## Static capacitance from the area under a step transient

**Lecturer:** A MOS capacitor of area $A$ = 1 mm² on a p-type substrate rests in inversion at $T$ = 300 K. Its generation time is $\tau_g$ = 1 ms. At $t=0$ the gate voltage rises by $\Delta V$ = 1 mV. The device is a model with these assumed parameters, and the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Oxide thickness $t_{ox}$ | 10 nm |
| Oxide permittivity $\varepsilon_{ox}/\varepsilon_0$ | 4 |
| Semiconductor permittivity $\varepsilon_s/\varepsilon_0$ | 12 |
| Acceptor density $N_A$ | 10¹⁶ cm⁻³ |
| Intrinsic density $n_i$ | 10¹⁰ cm⁻³ |
| Band bending at the bias point $\psi_s$ | 0.9 V |
| Inversion-layer capacitance $C_i$ | 50 nF |
| Leakage conductance across the terminals $G_L$ | 1 pS |

Find (a) the current transient, (b) the low-frequency capacitance from its area, and (c) the admittance at $\omega=1/\tau$, where $\tau$ is the decay time of the transient. Then find (d) how long a simulation must run to give that capacitance within 1% if its last current sample is taken as the final current.

Work to first order in $\Delta V$, with Boltzmann statistics and the depletion approximation. Holes respond instantly, and there are no interface traps and no series resistance. The electrons form a sheet at the interface, fed by generation in the depletion layer and by nothing else. Terminal currents, voltages and charges are changes from the bias point, with current positive into the gate.

**Student:** Capacitance is defined with a sinusoid. A voltage $e^{j\omega t}$ drives a current $Y(\omega)e^{j\omega t}$, and $C(\omega)=\operatorname{Im}Y/\omega$. Why should one step determine that?

**Lecturer:** Because the device is linear and time-invariant, and any voltage is a sum of steps. With $\theta(t)$ the unit step, write the response as

$$\frac{i(t)}{\Delta V}=\frac{i(\infty)}{\Delta V}\,\theta(t)+r(t),$$

where $r$ vanishes before the step. It may contain an impulse at $t=0$; afterwards we require it to decay to zero and be absolutely integrable. By superposition, the current for any voltage is the convolution of that voltage with the time derivative of $i(t)/\Delta V$. For $e^{j\omega t}$ this gives

$$Y(\omega)=\int_{0^-}^{\infty}\left[\frac{i(\infty)}{\Delta V}\,\delta(t)+\frac{dr}{dt}\right]e^{-j\omega t}\,dt .$$

Integrate the second term by parts. The boundary terms vanish because $r(0^-)=r(\infty)=0$, so

$$Y(\omega)=\frac{i(\infty)}{\Delta V}+\frac{j\omega}{\Delta V}\int_{0^-}^{\infty}[i(t)-i(\infty)]\,e^{-j\omega t}\,dt. \tag{1}$$

Hence $C(\omega)=\int_{0^-}^{\infty}r\cos\omega t\,dt$. Absolute integrability lets us take $\omega\to0$ under the integral:

$$C_{lf}=\frac{1}{\Delta V}\int_{0^-}^{\infty}[i(t)-i(\infty)]\,dt. \tag{2}$$

**Student:** Then I need $i(t)$. Surely it decays with the generation time, 1 ms?

**Lecturer:** The generation time fixes a rate per volume, which we must first turn into a conductance. Assume Shockley–Read–Hall traps at the intrinsic level, with electron and hole lifetimes both $\tau_g/2$. The net generation rate is

$$g=\frac{2\,(n_i^2-np)}{\tau_g\,(n+p+2n_i)},$$

which equals $n_i/\tau_g$ when $n=p=0$. Let $q$ be the elementary charge and $V_T=k_BT/q$ = 25.9 mV. Take the quasi-Fermi potentials flat across the depletion layer and split by $v$, so that $np=n_i^2e^{-v/V_T}$. At the bias point $n=n_ie^{u}$ and $p=n_ie^{-u}$, where $u$ is the potential in units of $V_T$, counted from the plane where $n=p$. To first order in $v$,

$$g=\frac{n_i\,v}{\tau_gV_T\,(1+\cosh u)} .$$

This peaks at $u=0$, where the band bending is $\phi_F=V_T\ln(N_A/n_i)$ = 0.357 V and the field is $E_0=\sqrt{2qN_A\phi_F/\varepsilon_s}$ = 3.28 × 10⁴ V/cm. Hold the field at that value, so that $|dx|=V_T\,du/E_0$, and integrate over all $u$. Since $\int_{-\infty}^{\infty}du/(1+\cosh u)=2$, the generation current $qA\int g\,dx$ is $Gv$, with

$$G=\frac{2qAn_i}{\tau_gE_0}.$$

Thus $G$ = 2 × (1.60 × 10⁻¹⁹ C)(0.0100 cm²)(10¹⁰ cm⁻³) / [(0.00100 s)(3.28 × 10⁴ V/cm)] = 0.976 pS.

**Student:** But the field varies across the depletion layer.

**Lecturer:** Integrating over the parabolic potential instead raises $G$ by 0.69%; we keep the constant-field value. The depletion width is $W=\sqrt{2\varepsilon_s\psi_s/(qN_A)}$ = 345 nm. The depletion capacitance is then $C_d=\varepsilon_sA/W$ = 0.308 nF, and the oxide has $C_{ox}=\varepsilon_{ox}A/t_{ox}$ = 3.542 nF.

Let $\psi$ be the change in surface potential, $Q$ the change in gate charge, and $Q_n$ the increase in the magnitude of the electron charge. Gauss's law, the definition of $C_i$ and electron continuity give

$$Q=C_{ox}(\Delta V-\psi)=C_d\psi+Q_n,\qquad Q_n=C_i(\psi-v),\qquad \frac{dQ_n}{dt}=Gv .$$

Put $C_s=C_{ox}+C_d$ = 3.849 nF. Then $\psi=(C_{ox}\Delta V-Q_n)/C_s$, and eliminating $v$ leaves

$$\frac{dQ_n}{dt}=\frac{Q_n^\infty-Q_n}{\tau},\qquad Q_n^\infty=\frac{C_{ox}C_i\,\Delta V}{C_s+C_i},\qquad \tau=\frac{1}{G}\,\frac{C_sC_i}{C_s+C_i}.$$

So $\tau$ = (3.57 nF)/(0.976 pS) = 3660 s, which is 3.66 × 10⁶ times the generation time.

A finite generation current cannot make $Q_n$ jump, so $Q_n=Q_n^\infty(1-e^{-t/\tau})$. For $t>0$ the gate charge is therefore

$$Q=\left[C_{hf}+C_t\,(1-e^{-t/\tau})\right]\Delta V,\qquad C_{hf}=\frac{C_{ox}C_d}{C_s},\qquad C_t=\frac{C_{ox}^2C_i}{C_s(C_s+C_i)} .$$

Differentiate, including the jump of $Q$ at $t=0$, and add the leakage:

$$i(t)=C_{hf}\,\Delta V\,\delta(t)+\frac{C_t\,\Delta V}{\tau}\,e^{-t/\tau}+G_L\,\Delta V. \tag{3}$$

That answers (a): a displacement impulse of 0.283 pC, a tail starting at 0.827 fA, and a final current $i(\infty)$ = 1 fA.

**Student:** The impulse lasts no time at all. Why not start the integral just after it?

**Lecturer:** Because it carries charge. The tail has area (0.827 fA)(3660 s) = 3.03 pC, and equation (2) needs both contributions. The answer to (b) is

$C_{lf}=C_{hf}+C_t$ = (0.283 pC + 3.026 pC)/(1 mV) = **3.309 nF**.

Without the impulse you would be 8.6% low. Without subtracting $i(\infty)$, the integral would grow without bound.

**Student:** I want a check that does not use the transient.

**Lecturer:** In the steady state $dQ_n/dt=0$, so $v=0$. Then $C_i$ is in parallel with $C_d$, and the pair is in series with the oxide:

$$\frac{Q}{\Delta V}=\frac{C_{ox}(C_d+C_i)}{C_{ox}+C_d+C_i}.$$

This is 3.309 nF, and putting $C_{hf}+C_t$ over a common denominator gives the same expression.

For (c), insert (3) into (1):

$$Y(\omega)=G_L+j\omega C_{hf}+\frac{j\omega C_t}{1+j\omega\tau}.$$

The capacitance $C(\omega)=C_{hf}+C_t/(1+\omega^2\tau^2)$ falls from $C_{lf}$ to $C_{hf}$ as the frequency rises. At $\omega=1/\tau$, a frequency of 4.35 × 10⁻⁵ Hz, it is $C_{hf}+C_t/2$ = 1.80 nF, and the conductance is $G_L+C_t/(2\tau)$. Hence $Y$ = **(1.41 + 0.491 $j$) pS**.

**Student:** A simulator with finite time steps cannot represent a delta function. Won't that spoil the area?

**Lecturer:** Take backward Euler with step $h$, starting from $Q_0=0$ before the voltage rises. The current at step $k$ is $i_k=(Q_k-Q_{k-1})/h+G_L\Delta V$, so the first sample contains the impulse charge, spread over $h$. The sum telescopes:

$$\sum_{k=1}^{N}h\,[i_k-i(\infty)]=Q_N .$$

Each step divides $Q_n^\infty-Q_n$ by $1+h/\tau$, so $Q_N$ tends to $C_{lf}\Delta V$ as $N\to\infty$ for any $h>0$. Summed this way, the complete area has no time-step error.

**Student:** Then I will stop at 10 ms. The tail changes by a fraction of just 2.7 × 10⁻⁶ over that run, so I can call the last sample $i(\infty)$.

**Lecturer:** You would be subtracting the tail along with the leakage. Stop at $t_1$, put $z=t_1/\tau$, and integrate (3) with $i(t_1)$ in place of $i(\infty)$:

$$C_{est}=\frac{1}{\Delta V}\int_{0^-}^{t_1}[i(t)-i(t_1)]\,dt=C_{lf}-C_t\,(1+z)\,e^{-z}.$$

The term $C_te^{-z}$ is the area beyond $t_1$, and $C_tze^{-z}$ is the area lost to the wrong baseline. Your run returns 0.283 nF, which is $C_{hf}$ to the digits shown.

For (d), with time steps that resolve the decay, set $(C_t/C_{lf})(1+z)e^{-z}$ equal to 1%. The left side decreases for $z>0$, and the root is $z$ = 6.54. The simulation must cover at least $t_1$ = 6.54 × 3660 s = **2.39 × 10⁴ s**.

Subtracting the last sample gives a lower capacitance than subtracting the true $i(\infty)$, as the plot of both estimates against run length shows for $\tau$ = 3660 s. Both rise from $C_{hf}$ = 0.283 nF towards $C_{lf}$ = 3.309 nF, and the gap between them is the baseline error $C_tze^{-z}$, which is largest at $t_1=\tau$. With the true baseline the estimate would come within 1% of $C_{lf}$ after 1.65 × 10⁴ s, rather than the 2.39 × 10⁴ s marked by the vertical line.

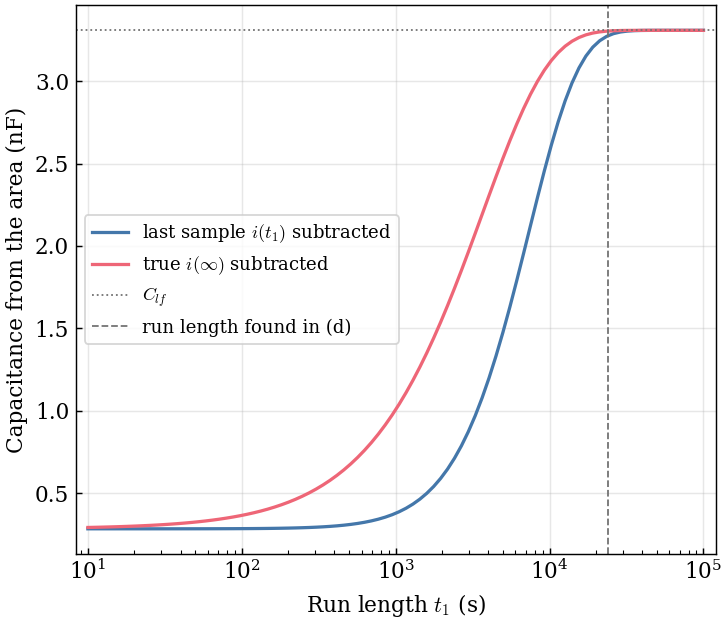

